\textbf{Student:} I want to remove a p$^+$ silicon layer from lightly doped silicon in 1:3:8 HNA, the mixture of hydrofluoric, nitric and acetic acids in those volume proportions. Suppose the p$^+$ layer varies in thickness by $T$ and etches $S$ times faster than the silicon beneath it. Why is the thickness error left behind not simply $T/S$?

\textbf{Lecturer:} It is $T/S$ when the etch rate is the same at every point, and we shall recover that case. When the rate varies, the whole thickness of the layer enters. Take a model with four premises.

First, the doping changes abruptly at a flat interface. Below it lies the lightly doped stop layer, of uniform initial thickness $D$, thick enough that the etch does not pass through it. Above it lies the p$^+$ layer, of thickness $h(x)$, where $x$ labels the position on the wafer.

Second, the p$^+$ layer etches at a local rate $r(x)$ that does not depend on time. The functions $h$ and $r$ are continuous over the wafer, edge included, and obey
\begin{equation}
H\le h(x)\le H+T,\qquad v(1-u)\le r(x)\le v(1+u),
\label{eq:bounds}
\end{equation}
with $H>0$, $T\ge 0$, $v>0$ and $0\le u<1$. Thus $T$ is the full range of the thickness, while $u$ is the fractional half-range of the rate. Call any wafer that meets these conditions admissible.

Third, the stop layer etches at the uniform, constant rate $v/S$ wherever it is exposed. The selectivity $S>1$ is defined with respect to the midrange rate $v$.

Fourth, etching starts everywhere at $t=0$, ends everywhere at one time $t_{\mathrm e}$, and proceeds vertically in each column, independently of the neighbouring columns.

\textbf{Student:} An isotropic etch moves the surface along its own normal. What does your fourth premise do to that?

\textbf{Lecturer:} A surface tilted by an angle $\theta$ that recedes along its normal at speed $r$ descends vertically at $r/\cos\theta$. The premise sets $\cos\theta=1$, and the results belong to that column model.

Let $z(x,t)$ be the depth of the etched surface below the interface, counted positive downwards, so that $z(x,0)=-h(x)$. The premises give
\begin{equation}
\frac{\partial z}{\partial t}=
\begin{cases}
r(x), & z<0,\\
v/S, & z\ge 0.
\end{cases}
\label{eq:motion}
\end{equation}
In the first stage $z=-h+rt$. The column therefore clears, meaning that $z$ reaches zero, at the time
\begin{equation}
\tau(x)=\frac{h(x)}{r(x)}.
\label{eq:tau}
\end{equation}
Integrating the second stage from $\tau$ to $t_{\mathrm e}$ gives the thickness lost from the stop layer,
\begin{equation}
\ell(x)=\frac{v}{S}\,\bigl[t_{\mathrm e}-\tau(x)\bigr],\qquad t_{\mathrm e}\ge\tau(x).
\label{eq:loss}
\end{equation}

\textbf{Student:} Then why not stop at $t_{\mathrm e}=\tau$ and lose nothing?

\textbf{Lecturer:} Because $\tau$ depends on position and there is one $t_{\mathrm e}$ for the whole wafer. Being continuous, $\tau$ has a least value $\tau_{\min}$ and a greatest value $\tau_{\max}$. Complete clearing requires $t_{\mathrm e}\ge\tau_{\max}$. At the moment of complete clearing, $t_{\mathrm e}=\tau_{\max}$, the last column has lost nothing, and by \eqref{eq:loss} the first column has lost the most:
\begin{equation}
\ell_{\max}=\frac{v}{S}\,(\tau_{\max}-\tau_{\min}).
\label{eq:lmax}
\end{equation}

\textbf{Student:} But I do not know the maps $h(x)$ and $r(x)$. I know their bounds and nothing more.

\textbf{Lecturer:} The bounds suffice. For positive $h$ and $r$, the quotient $h/r$ increases with $h$ and decreases with $r$. It is therefore largest for the thickest layer at the slowest rate, and smallest for the thinnest layer at the fastest rate. From \eqref{eq:bounds} and \eqref{eq:tau},
\begin{equation}
t_-\le\tau(x)\le t_+,\qquad
t_-=\frac{H}{v(1+u)},\qquad
t_+=\frac{H+T}{v(1-u)}.
\label{eq:times}
\end{equation}
The condition $u<1$ keeps $t_+$ finite. Since $\tau_{\max}\le t_+$ and $\tau_{\min}\ge t_-$, the difference in \eqref{eq:lmax} is at most $t_+-t_-$. Hence $\ell_{\max}\le\Delta$, where
\begin{equation}
\boxed{\;\Delta=\frac{v}{S}\,(t_+-t_-)
=\frac{1}{S}\left[\frac{H+T}{1-u}-\frac{H}{1+u}\right].\;}
\label{eq:result}
\end{equation}

\textbf{Student:} That is an upper bound. To call it the worst loss you must show me a wafer that suffers it.

\textbf{Lecturer:} Let a coordinate $\xi$ run from $0$ to $1$ across the wafer, and choose
\begin{equation}
h=H+T\xi,\qquad r=v(1+u-2u\xi).
\label{eq:worst}
\end{equation}
This wafer is admissible. At $\xi=0$ it is thinnest and fastest, so it clears there at $t_-$. At $\xi=1$ it is thickest and slowest, so it clears there at $t_+$. Its greatest loss at complete clearing equals $\Delta$, and no smaller bound can cover all admissible wafers. The same wafer shows that $t_+$ is the shortest etch time that guarantees clearing from the bounds alone.

\textbf{Student:} You paired the extremes as badly as you could. What if the thick parts etch fast?

\textbf{Lecturer:} Then the two variations can cancel. Keep $h=H+T\xi$ and reverse the rate profile to $r=v(1-u+2u\xi)$. In the particular case $T=2uH/(1-u)$,
\begin{equation}
h=\frac{H\,(1-u+2u\xi)}{1-u},\qquad
\tau=\frac{H}{v(1-u)}.
\label{eq:matched}
\end{equation}
All columns clear together, and the loss at that moment is zero. The bounds \eqref{eq:bounds} do not distinguish this wafer from the one in \eqref{eq:worst}, so a guarantee based on them has to allow for $\Delta$.

\textbf{Student:} I still do not see my $T/S$ in your formula.

\textbf{Lecturer:} Separate the term in $T$ in \eqref{eq:result}, and put the two terms in $H$ over a common denominator, using $1/(1-u)-1/(1+u)=2u/(1-u^2)$:
\begin{equation}
\Delta=\frac{T}{S(1-u)}+\frac{2uH}{S(1-u^2)}.
\label{eq:split}
\end{equation}
At $u=0$ this is your $T/S$. The first term comes from the time needed to remove the extra thickness $T$ at the slowest rate. The second survives at $T=0$, because fast and slow columns drift apart while they cross the thickness $H$. For $u>0$, multiplying both terms by $S(1-u^2)$ shows that the second exceeds the first when
\begin{equation}
H>\frac{T(1+u)}{2u}.
\label{eq:cross}
\end{equation}

\textbf{Student:} And $v$ has disappeared. Would a slower bath not be gentler on the stop layer?

\textbf{Lecturer:} Not at fixed $S$ and $u$. Halving $v$ halves the stop-layer rate $v/S$ and doubles the interval $t_+-t_-$, so their product is unchanged.

\textbf{Student:} So far you have a loss, and I asked for a thickness error. Besides, I would etch longer than $t_+$ to leave a margin. Does that not make the layer more uneven?

\textbf{Lecturer:} The residual thickness is $d(x)=D-\ell(x)$. Define its error $E$ as the difference between its greatest and least values. For any $t_{\mathrm e}\ge\tau_{\max}$, equation \eqref{eq:loss} holds in every column, and $t_{\mathrm e}$ cancels in the difference:
\begin{equation}
E=d_{\max}-d_{\min}=\frac{v}{S}\,(\tau_{\max}-\tau_{\min})\le\Delta .
\label{eq:error}
\end{equation}
So $\Delta$ is also the worst residual thickness error, and further etching leaves that error unchanged. What your margin changes is the thickness itself. Put $t_{\mathrm e}=(1+f)\,t_+$, with an overetch fraction $f\ge 0$. Then $t_{\mathrm e}-\tau=f t_+ +(t_+-\tau)$, and by \eqref{eq:times} the last bracket lies between $0$ and $t_+-t_-$. Multiplying by $v/S$ and subtracting from $D$ gives
\begin{equation}
D-\ell_f-\Delta\le d(x)\le D-\ell_f,\qquad
\ell_f=\frac{f\,(H+T)}{S(1-u)}.
\label{eq:over}
\end{equation}
The uniform loss $\ell_f$ can be offset by starting with a thicker stop layer, whereas $E$ does not depend on $D$. The first premise holds for every admissible wafer if $D>\ell_f+\Delta$.

\textbf{Student:} I distrust the third premise. Suppose that whatever speeds up the p$^+$ etch at some point speeds up the stop layer there by the same factor.

\textbf{Lecturer:} Then replace $v/S$ by $r(x)/S$ in \eqref{eq:motion}. The clearing times stay the same, and the loss becomes $\ell'=(r/S)(t_{\mathrm e}-h/r)=(r\,t_{\mathrm e}-h)/S$. At complete clearing $t_{\mathrm e}\le t_+$, while $r\le v(1+u)$ and $h\ge H$, so
\begin{equation}
\ell'\le\frac{1}{S}\left[\frac{(1+u)(H+T)}{1-u}-H\right]=(1+u)\,\Delta .
\label{eq:variant}
\end{equation}
The wafer \eqref{eq:worst} reaches this bound at $\xi=0$. Your premise thus multiplies the worst loss at complete clearing by $1+u$.

\textbf{Student:} Go back to the uniform stop rate, then. If I can tolerate an error $\delta$, what must I demand of the etch?

\textbf{Lecturer:} Demand $\Delta\le\delta$. By \eqref{eq:split}, this reads $T(1+u)+2uH\le S\delta(1-u^2)$. Solving for $S$ gives
\begin{equation}
S\ge S_{\min}=\frac{T(1+u)+2uH}{\delta\,(1-u^2)}.
\label{eq:smin}
\end{equation}
If instead $S$ is fixed and $u>0$, solving for $H$ gives
\begin{equation}
H\le H_{\max}=\frac{S\delta\,(1-u^2)-T(1+u)}{2u},
\label{eq:hmax}
\end{equation}
which admits a positive $H$ provided $S\delta(1-u)>T$.

\textbf{Student:} Put numbers to it. Does the rate variation matter when it is a few percent?

\textbf{Lecturer:} Take a p$^+$ layer with $H$ = 20~$\mu$m and $T$ = 1~$\mu$m on a lightly doped layer with $D$ = 500~nm. For the 1:3:8 HNA bath, assume the model parameters $v$ = 30~nm/s, $u$ = 0.05 and $S$ = 100. The numbers that follow are results of this model.

The stop layer etches at 0.30~nm/s. On the worst wafer, \eqref{eq:times} puts the first clearing at 634.9~s and the last at 736.8~s. The first column is therefore exposed for 101.9~s, and \eqref{eq:result} gives a worst loss of $\Delta$ = 30.6~nm. At complete clearing the residual thickness runs from 469.4~nm to 500~nm.

Your estimate $T/S$ is 10~nm, so the worst error is 3.06 times as large. In \eqref{eq:split} the first term contributes 10.5~nm and the second 20.1~nm. The second is the larger, because $H$ exceeds the threshold of 10.5~$\mu$m set by \eqref{eq:cross}.

The rate half-range $u$ is varied in the plot, which shows $\Delta$ and its two terms in \eqref{eq:split} at fixed $H$ = 20~$\mu$m, $T$ = 1~$\mu$m and $S$ = 100. The first term stays close to your $T/S$, while the second grows almost in proportion to $u$ and overtakes it at $u$ = 0.026. A rate variation of a few percent is thus enough to double the worst error.

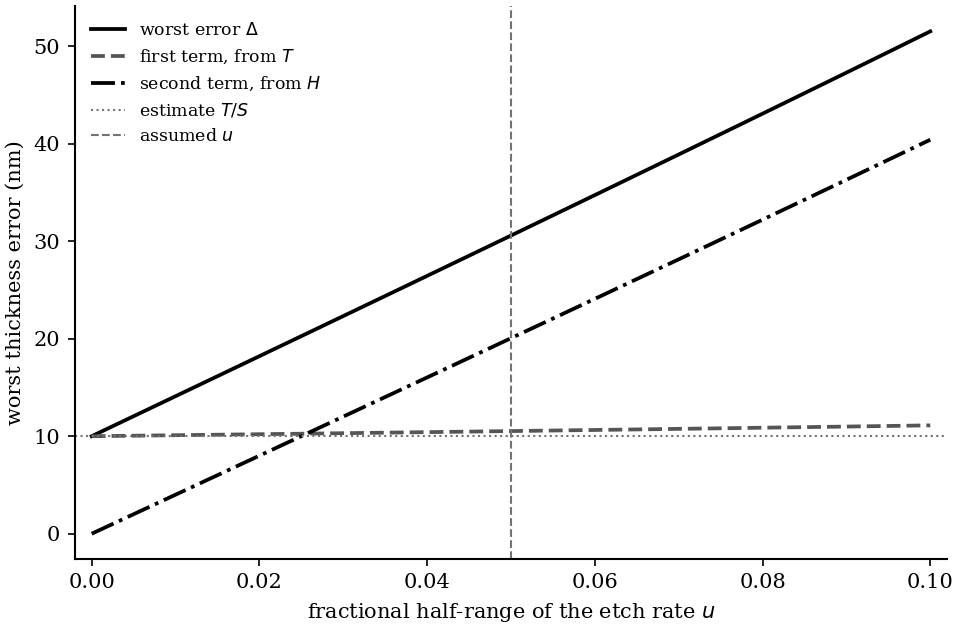

\textbf{Student:} Now add an overetch of $f$ = 0.1, and require an error of at most $\delta$ = 20~nm.

\textbf{Lecturer:} The overetch removes a further $\ell_f$ = 22.1~nm everywhere. The worst total loss is 52.7~nm, less than $D$ as the first premise requires. By \eqref{eq:over} the residual thickness then runs from 447.3~nm to 477.9~nm. The error is still 30.6~nm, which exceeds your tolerance. To meet it with the other parameters fixed, either raise the selectivity to $S_{\min}$ = 153, by \eqref{eq:smin}, or start from a p$^+$ layer with $H$ no greater than 9.45~$\mu$m, by \eqref{eq:hmax}.